# Which way does the load move on a relaxing pad?

A rigid strip of length $L$ is held level and pressed into a pad moving beneath it at speed $V$. The pad is a Winkler bed of independent columns. A column compressed suddenly by $\delta$ and held for a time $t$ exerts the pressure

$$p=k\delta\,(1+re^{-t/T}),$$

where $k$ is the equilibrium stiffness per unit area, $rk>0$ the relaxing stiffness and $T$ the relaxation time. We assume a steady state, a fully recovered incoming pad, and no friction or slurry pressure.

Our baseline is a slow buff with $V$ = 0.1 m/s and $T$ = 0.5 s, with assumed model values $L$ = 25 mm and $r$ = 1.

**Predict: does the load act ahead of or behind the middle?**

A column at distance $x$ from the leading edge has relaxed for $t=x/V$. Pressure therefore falls along the strip, and the load acts ahead of the middle. With $s=x/L$ and $a=VT/L$, the centroid is

$$\frac{\bar x}{L}=\frac{\int_0^1 s(1+re^{-s/a})\,ds}{\int_0^1(1+re^{-s/a})\,ds}=\frac{\frac12+ra^2\left[1-(1+1/a)e^{-1/a}\right]}{1+ra(1-e^{-1/a})}.$$

Define the forward shift $d=L/2-\bar x$. Then

$$\frac dL=\frac{rg}{1+rf},$$

$$f=a(1-e^{-1/a}),\qquad g=\frac a2(1+e^{-1/a})-af.$$

The baseline has $a$ = 2 and $d$ = 0.457 mm.

**Predict: what happens at very low and very high speed?**

For $a\ll1$, the excess pressure occupies a narrow leading zone and carries little load. For $a\gg1$, columns scarcely relax during their passage, so the pressure is nearly uniform. The shift vanishes in both limits. At fixed $r$, expansion gives

$$\frac dL\simeq\frac{ra}{2}\quad(a\to0),\qquad \frac dL\simeq\frac{r}{12(1+r)a}\quad(a\to\infty).$$

A maximum lies between them; for our $r$, numerical maximisation puts it at $a$ = 0.283. The baseline lies on its large-$a$ side.

**Predict the sign and size of each change before reading its answer.**

1. *Double the load.* The indentation doubles, but $k\delta$ cancels from the centroid. The shift is unchanged.

2. *Halve the speed.* Columns have longer to relax, so the front-to-back contrast grows. The large-$a$ form suggests twice the shift. Halving $T$ is equivalent, since $V$ and $T$ enter through their product.

3. *Double the length.* This also halves $a$, and it doubles the length that multiplies $d/L$. Expect about four times the shift.

4. *Double $r$.* The forward-weighted pressure grows, but so does the total that divides its moment. The shift rises by $2(1+rf)/(1+2rf)$, which lies between 1 and 2. For an estimate, set $f\simeq1$.

The full formula gives:

| Change | $a$ | $d$ (mm) | Estimated factor | Calculated factor |
|---|---|---|---|---|
| Load doubled | 2 | 0.457 | 1 | 1 |
| $V$ halved | 1 | 0.794 | 2 | 1.74 |
| $L$ doubled | 1 | 1.59 | 4 | 3.47 |
| $r$ doubled | 2 | 0.634 | 1.33 | 1.39 |

**Predict: does halving the speed also increase the shift on a strip of assumed length 300 mm?**

Now $a$ = 0.167, on the small-$a$ side of the maximum. Slowing narrows the leading zone and reduces its share of the load, so the shift should fall; the small-$a$ form suggests a factor of 1/2. Calculation gives a fall from 14.4 mm to 9.62 mm, a factor of 0.670. The same change of speed on the same model pad thus moves the load forward on the short strip and backward on the long one.

The relative shift $d/L$ is plotted against $a$ for $r$ = 1 on logarithmic axes, together with its two limiting forms. Halving the speed takes each strip from its right-hand point to its left-hand one: the 25 mm strip climbs towards the maximum at $a$ = 0.283, while the 300 mm strip moves down and away from it. In both cases the full curve is less steep than the limiting form, so the shift changes by less than a factor of 2.

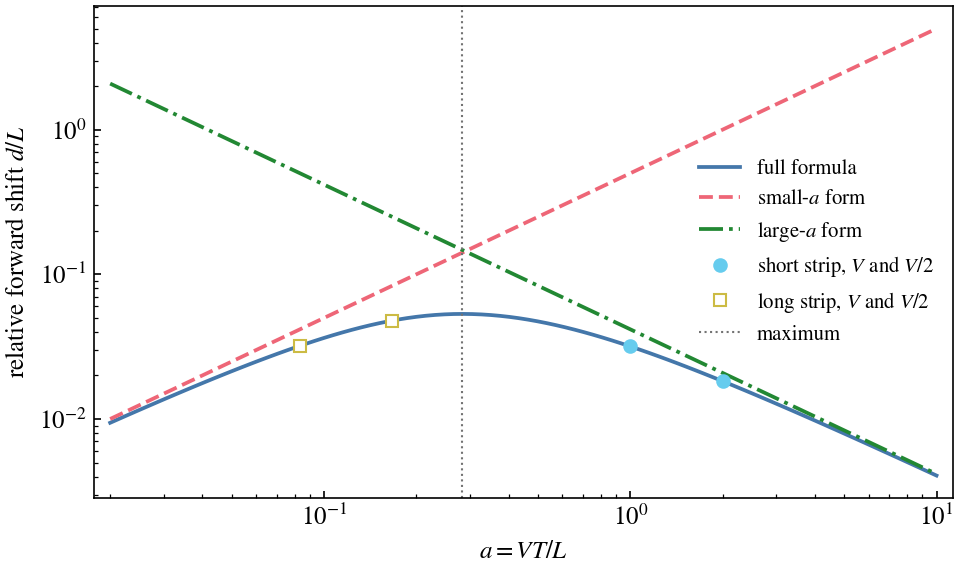

